Dear colleague,

An ionisation level that climbs as you enlarge a model array of hydrogen molecules can come from miscounted electrons. The formula for that climb treats every molecule as a point. Here I drop that assumption and work out what changes.

WHERE THE POINT ENTERS

Take N identical H₂ molecules on a square grid of spacing a, with N an odd square number and all bonds perpendicular to the plane. The starting point is Hartree–Fock theory, with real spin orbitals. Let Δρ be the approximate correlated density matrix minus the Hartree–Fock one. The static self-energy, measured from the Hartree–Fock potential, is

Σ(∞)_pq = Σ_rs ⟨pr||qs⟩ Δρ_rs.

Hartree–Fock has the right number of electrons. The trace of Δρ per molecule is therefore the number error δ, positive for surplus electrons. I take δ to be the same on every molecule and independent of N.

Assume that orbitals on different molecules do not overlap. Exchange between molecules then vanishes. For an orbital p on the central molecule, the other molecules B contribute

Δε = K Σ_B ∫∫ φ_p(r)² Δn_B(r′) / |r − r′| dr dr′,   K = e²/(4πε₀),

where Δn_B is the density error on molecule B and integrates to δ. This is the first-order shift of the level, with the part from its own molecule left out.

The assumption enters now: each double integral is replaced by δ/R_B, with R_B the distance between molecular centres. This gives

Δε(point) = (Kδ/a) S₁,   S₁ = Σ a/R_B.

To find the growth of S₁, replace each term by an integral over its grid cell. By Taylor expansion about the cell centre, the error per cell falls as 1/R³, and such errors have a finite sum in a plane. The integral of 1/R over the whole square then gives

S₁ = 4 ln(1 + √2) √N + a bounded remainder.

For a chain, the same point formula gives 2 ln N as the leading term at the central molecule. The plane turns that logarithm into a square root.

GIVING THE MOLECULES A LENGTH

Let b be the bond length. As a model, place half of each orbital's density at each nucleus, neglecting overlap between the two atoms. The mirror plane through the bond midpoints also divides Δn_B equally between the nuclei, provided the approximate density keeps that symmetry.

Of the four pairs of half-charges on two molecules, two pairs lie at distance R and two at √(R² + b²). So 1/R must be replaced by

½ [1/R + 1/√(R² + b²)] = 1/R − b²/(4R³) + …

The first correction to the level is therefore

Δε(length) = −(Kδ/a) (b²/4a²) S₃,   S₃ = Σ (a/R_B)³.

It has the opposite sign to the point shift. It also stays bounded: the k-th square ring around the centre holds 8k molecules, none closer than ka, so S₃ is less than Σ 8/k² = 4π²/3. The molecular length leaves the coefficient of √N unchanged.

HOW LARGE IT IS

I use assumed model values: a = 4 Å, b = 0.75 Å and δ = 0.001 electron per molecule. The sums over the finite grids give:

N = 9: point shift 24.6 meV; first correction −0.171 meV
N = 121: point shift 126 meV; first correction −0.253 meV
N = 1681: point shift 506 meV; first correction −0.277 meV

In magnitude, the correction is 0.697 % of the point shift for the smallest array and 0.0547 % for the largest. For the largest array, the two-site formula without expansion gives a correction of −0.273 meV, so the first term carries nearly all of it.

The plot below shows the magnitudes of the point shift and the first length correction for the three arrays, with a = 4 Å, b = 0.75 Å and δ = 0.001 held fixed. The point shift approaches its leading √N term in relative size, while the correction levels off below the bound set by S₃ < 4π²/3.

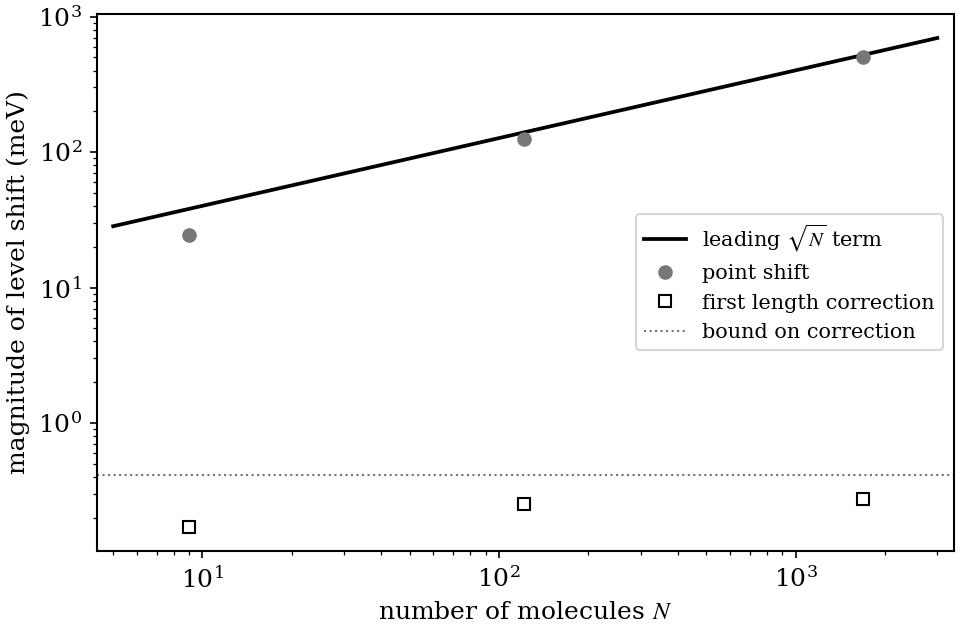

Orientation matters for the sign. Lay all the bonds along one grid direction and keep the equal sharing of charge. Averaging over the two equivalent grid directions then replaces −b²/4 by +b²/8, so the first correction raises the level when δ is positive.

WHAT THIS MEANS FOR THE CURE

The cure is a density correction with zero trace. Suppose the exact ground state can be expanded in the strength of the correlation perturbation. Its electron number does not depend on that strength, so every correction of a given order has zero trace, provided all terms of that order are kept. Then δ = 0, and in the two-site model both the point shift and the length correction vanish.

The cure also survives a less simple charge distribution. Let the densities lie along the molecular axis z, symmetric about the midpoint, but with different spreads for different orbitals. A traceless Δn can then retain a second moment q = ∫ z² Δn dz. Its leading contribution is −Kq/(2R³) per neighbour, and the sum over the plane is bounded. Removing the trace error thus removes the √N growth, while a finite shift from the shape of the density may remain.